QUESTION

How thick must a strained film be before a pinned dislocation inside it can act as a source?

I have a film of InAsP on InP(001) with a misfit of 1 percent and a thickness of 30 nm, and I treat it as uniformly strained. Suppose a piece of dislocation lies in the inclined glide plane, inside the film, and is pinned at both ends. A short piece needs a large stress to bow out. A long piece needs less stress, but it has to fit between the interface and the surface. How do these two demands combine into a condition on strain and thickness? Please show every step, including where the elastic constants and the tilt of the glide plane go.

ANSWER

The condition, for a source that lies along the line of steepest slope in the glide plane, is

    ε h ≥ b (1 − ν) / [2 (1 + ν) cos λ].

Here ε is the magnitude of the in-plane elastic strain, h the film thickness, b the length of the Burgers vector, ν Poisson's ratio, and λ the angle between the Burgers vector and the in-plane direction perpendicular to the trace of the glide plane. The shear modulus and the tilt of the glide plane both cancel. The derivation finds the shortest source that the stress can operate, then the longest source that the film can hold, and compares the two.

1. Premises and conventions

(a) The film is flat, linear elastic and isotropic, with shear modulus G and Poisson's ratio ν, where 0 ≤ ν < 1/2. The in-plane normal strain is the same in every in-plane direction and at every depth. There is no shear strain in axes along and normal to the film. The top surface carries no traction.

(b) I write the signs for a film in tension. Compression reverses the sign of every stress below, so the line bows to the other side. The magnitudes, and with them the condition, stay the same.

(c) The dislocation has energy T = G b²/2 per unit length, whatever its direction. Lattice friction, image forces and forces between different parts of the line are left out of the model.

(d) The pins are fixed points of the film, its two boundaries included. The line between them moves in its glide plane and bows through circular arcs. When unstressed it is straight and has length L.

(e) The source "operates" if the stress carries the line from straight to a half circle without the energy rising on the way. It "fits" if the line stays within the film during this motion.

(f) The straight line between the pins runs along the steepest slope of the glide plane. Section 7 replaces this premise by an arbitrary direction.

2. The stress in the film

Let n be the unit normal of the film. The two in-plane normal strains are ε, and the normal strain along n is ε_n. With the Lamé constant Λ = 2Gν/(1 − 2ν), Hooke's law gives the stress along n as

    σ_n = 2G ε_n + Λ (2ε + ε_n).

The shear strains vanish and the strain does not vary with depth, so the zero traction at the top surface means σ_n = 0 throughout the film. Therefore

    ε_n = −2Λ ε / (2G + Λ).

Since 2G + Λ = 2G(1 − ν)/(1 − 2ν), this becomes

    ε_n = −2ν ε / (1 − ν).

The sum of the three normal strains is then

    2ε + ε_n = 2ε (1 − 2ν)/(1 − ν).

Each in-plane normal stress equals

    σ = 2G ε + Λ (2ε + ε_n)
      = 2G ε + 4G ν ε/(1 − ν)
      = 2G ε (1 + ν)/(1 − ν).                                  (1)

The film is thus under an equal biaxial stress σ, with no stress along its normal.

3. The geometry of the glide plane

The glide plane cuts the interface along a straight line, its trace. Let t be the unit vector along the trace, and let e be the in-plane unit vector perpendicular to t. The vectors t, e and n are mutually perpendicular.

The unit normal m of the glide plane is perpendicular to t, so it lies in the plane of e and n. Call φ the angle between m and e, with 0 < φ < 90°:

    m = cos φ e + sin φ n.

The direction of steepest slope lies in the glide plane and is perpendicular to the trace. It is

    s = sin φ e − cos φ n,

because s·t = 0 and s·m = sin φ cos φ − cos φ sin φ = 0. A step of unit length along s changes the height by cos φ. The part of a steepest-slope line that lies inside the film therefore has length

    w = h / cos φ.                                             (2)

Seen within the glide plane, the film is a strip of width w. One edge of the strip is the trace at the interface and the other is the trace at the surface.

Let β be the unit vector along the Burgers vector, with its sign chosen so that β·e is not negative. The angle λ is defined by

    cos λ = β·e.

I take cos λ > 0. The next section shows that the film stress exerts no glide force if cos λ = 0.

4. The force that drives the line

The shear stress on the glide plane along the Burgers vector is found by applying the stress tensor to m and projecting the result on β. By section 2, the tensor multiplies the t and e components of a vector by σ and removes the n component. Since m has no t component,

    τ = σ (m·e)(β·e) = σ cos φ cos λ.                          (3)

When the dislocation sweeps an area A of its glide plane, the material on one side of that area shifts by b relative to the other side. The shear stress τ is uniform, so it does work

    W = τ b A.                                                 (4)

Equivalently, the driving force per unit length of line is τb, directed along the normal of the line within the glide plane.

5. The shortest source that operates

Let the bowed line be a circular arc through both pins that subtends the angle 2θ at its centre. The straight line is the limit θ → 0, and the half circle has θ = π/2. The chord is L, so the radius is

    R = L / (2 sin θ).

The length of the arc is

    ℓ = 2Rθ = L θ / sin θ.

The area between arc and chord is the sector R²θ less the triangle R² sin θ cos θ:

    A = (L²/4) (θ − sin θ cos θ) / sin²θ.

Differentiation gives

    dℓ/dθ = L (sin θ − θ cos θ) / sin²θ,
    dA/dθ = (L²/2) (sin θ − θ cos θ) / sin³θ.

The two derivatives are related by

    dℓ/dθ = (1/R) dA/dθ.                                       (5)

Both are positive for 0 < θ < π. To see this, note that sin θ − θ cos θ is zero at θ = 0 and has the derivative θ sin θ, which is positive in this interval.

The energy, counted from a suitable constant, is the line energy less the work of the stress:

    E(θ) = T ℓ − τ b A.

With (5) and 1/R = 2 sin θ/L, its slope is

    dE/dθ = [ (2T/L) sin θ − τ b ] dA/dθ.                      (6)

Because dA/dθ is positive, the bracket decides the sign. There are two cases.

Case τb < 2T/L. The bracket is negative at small θ and vanishes at an angle θ₁ < π/2, where sin θ₁ = τbL/(2T). Between θ₁ and π/2 it is positive. The energy has a minimum at θ₁, so the line is held there, short of the half circle. The source does not operate.

Case τb ≥ 2T/L. Since sin θ ≤ 1, the bracket satisfies

    (2T/L) sin θ − τb ≤ (2T/L)(sin θ − 1) ≤ 0.

The energy does not rise anywhere between the straight line and the half circle. The source operates.

So the source operates if and only if τb ≥ 2T/L. Inserting T = G b²/2 gives

    L ≥ L_min,   with   L_min = G b / τ.                       (7)

There is a geometric check. At a stationary point the bracket in (6) vanishes, which means T/R = τb, so the arc has radius T/(τb). A circle through two points a distance L apart has a diameter of at least L. Equilibrium therefore requires 2T/(τb) ≥ L. At equality the equilibrium arc is the half circle, which is the threshold in (7).

6. The longest source that fits, and the result

Both pins lie in the film and the line between them follows the steepest slope. By (2), its length obeys

    L ≤ w = h / cos φ.                                         (8)

This is enough for the whole motion up to the half circle to fit. An arc with θ ≤ π/2 lies between the two lines that pass through the pins at right angles to the chord. Here those two lines are parallel to the trace, and they lie inside the strip or on its edges. The bowing takes place along the trace, in which direction the strip is taken to be unbounded.

A source that fits and operates must satisfy (7) and (8) together. Such a length L exists if and only if L_min ≤ w:

    G b / τ ≤ h / cos φ.

If this holds, the choice L = w satisfies both demands. If it fails, no length does. Multiplying by the positive quantity τ cos φ / G gives

    b cos φ ≤ (τ/G) h.

Now (1) and (3) supply

    τ/G = 2ε [(1 + ν)/(1 − ν)] cos φ cos λ.                    (9)

The factor cos φ appears on both sides and cancels:

    b ≤ 2 ε h [(1 + ν)/(1 − ν)] cos λ.

Solving for the product of strain and thickness yields

    ε h ≥ K,   with   K = b (1 − ν) / [2 (1 + ν) cos λ].       (10)

At a given strain, the multiplication thickness of this class of sources is

    h_m = K / ε.                                               (11)

The cancellations can be traced back. The modulus G multiplies both the stress that drives the line and the tension that holds it back. The factor cos φ enters the resolved shear stress, and its inverse enters the length available in the film. At fixed λ, a change of φ that raises the stress shortens the available line by the same factor.

7. What changes if the pinned line has another direction

Let the straight line between the pins make an angle χ with the steepest slope, where 0 ≤ χ ≤ 90°. Condition (7) is unchanged, because neither T nor τ depends on the direction of the line. The room that the half circle needs does change.

Put the origin at the middle of the chord and let ψ run from 0 to π along the half circle, whose radius is L/2. With the positive slope direction chosen towards the bulge, the coordinate of a point of the half circle along the slope is

    y = (L/2) cos(ψ − χ).

Its largest value is L/2, reached at ψ = χ. Its smallest value is −(L/2) cos χ, reached at the pin ψ = π. The half circle therefore occupies a width

    (L/2)(1 + cos χ)

of the strip. The earlier arcs need no further room. Two different circles meet in at most two points, and here these are the pins, so each earlier arc lies between the chord and the half circle.

The source fits if this width is at most w. Together with L ≥ G b/τ, this gives

    ε h ≥ K (1 + cos χ)/2.                                     (12)

For χ = 0 this is (10). For a line parallel to the trace, χ = 90°, the right side is K/2. This is the smallest value that (12) takes for any direction. The direction of the pinned line is therefore part of the statement: K belongs to steepest-slope sources, and K/2 bounds all pinned lines whose half circle is to fit in the film.

8. From the half circle to a closed loop

A source multiplies dislocations by releasing a loop that surrounds both pins. Such a loop crosses the extension of the chord beyond each pin. An arc with θ ≤ π/2 does not reach those extensions, so the line must first pass the half circle. Condition (7) is therefore necessary for the release of a loop.

For a steepest-slope source, a loop that surrounds both pins extends over more than L along the slope. If the whole loop is to lie within the film, then

    w > L ≥ G b / τ,

and the same algebra as in section 6 gives ε h > K, with strict inequality. At ε h = K the pins sit on the two boundaries, and no film is left beyond them for the line to pass through. Condition (10) is thus necessary for the release of a complete loop inside the film. Its sufficiency refers to reaching the half circle, as defined in premise (e).

9. What the condition says about a film that relaxes

Nothing in the derivation requires ε to equal the misfit. It is the elastic strain present at the moment considered. In a coherent film, ε equals the magnitude f of the misfit. If plastic flow lowers the strain while leaving it uniform, (10) applies with the lower value.

For a source of given length L, (7) and (9) give the strain below which it no longer operates:

    ε_L = b (1 − ν) / [2 (1 + ν) L cos φ cos λ].               (13)

This strain falls as L grows. The longest steepest-slope source in the film has L = h/cos φ, and inserting this length gives

    ε_stop = K / h.                                            (14)

When the uniform strain has dropped below ε_stop, no steepest-slope source in the film operates, whatever its length.

10. Numbers for the film in the question

The misfit has magnitude f = 1 percent, the film is taken as coherent, so ε = f, and its thickness is h = 30 nm. The remaining parameters are assumed, so the results belong to this model film:

    Burgers vector length   b = 0.4 nm   (assumed)
    Poisson's ratio         ν = 0.35     (assumed)
    glide system            ½⟨110⟩{111}   (assumed)

For the film normal n = (0, 0, 1), take one glide plane and one Burgers vector of this system:

    m = (1, 1, 1)/√3,
    t = (1, −1, 0)/√2,
    e = (1, 1, 0)/√2,
    β = (1, 0, −1)/√2.

The Burgers vector lies in the glide plane, since m·β = 0. The two cosines are

    cos φ = m·e = √(2/3),
    cos λ = β·e = 1/2.

Equation (9) gives the ratio of resolved shear stress to shear modulus,

    τ/G = 0.0170.

By (7), the shortest source that operates has length

    L_min = b/(τ/G) = 23.6 nm.

By (11), a film just thick enough to hold it along the steepest slope has thickness

    h_m = K/f = 19.3 nm.

The film in the question is thicker than this. Along the steepest slope it has room for a length w = h/cos φ = 36.7 nm. Steepest-slope sources with lengths from 23.6 nm to 36.7 nm therefore fit and operate in the model film. By (14), the last of them ceases to operate when the uniform elastic strain has fallen below 0.642 percent.

The shortest operating length L_min falls as the elastic strain ε grows, and it meets the available length w at ε_stop = 0.642 percent. The plot shows both lengths for steepest-slope sources in the model film, with h = 30 nm, b = 0.4 nm, ν = 0.35 and the glide system held fixed. To the right of the crossing, the sources that fit and operate have lengths from the falling curve up to the horizontal line; to the left there are none.

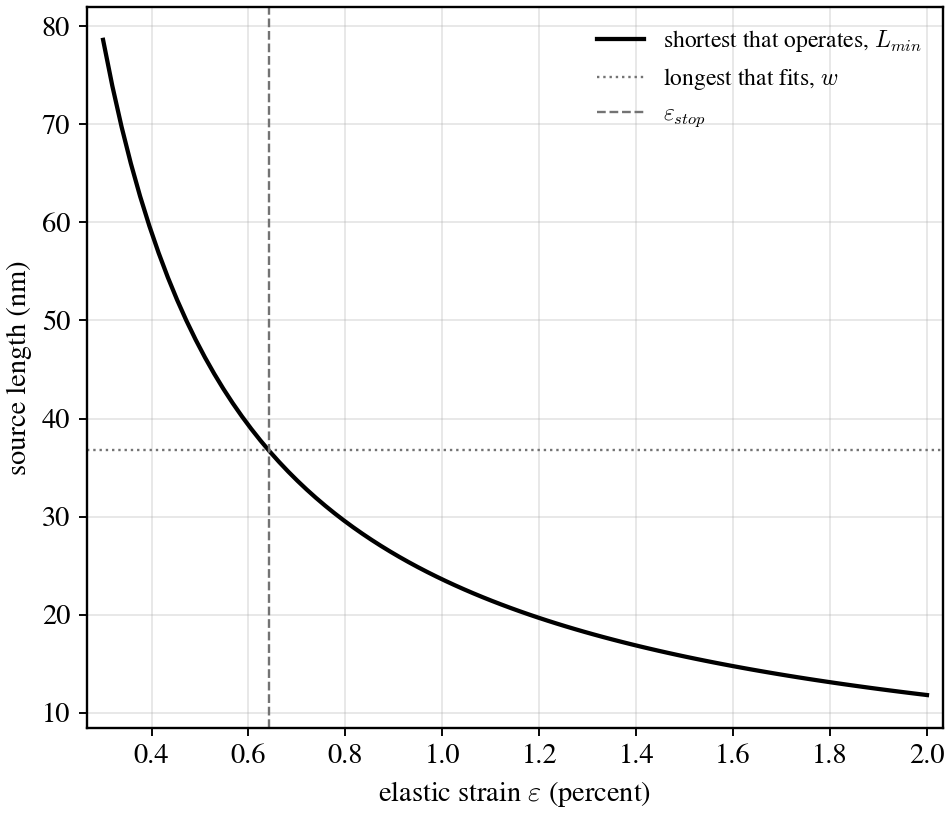

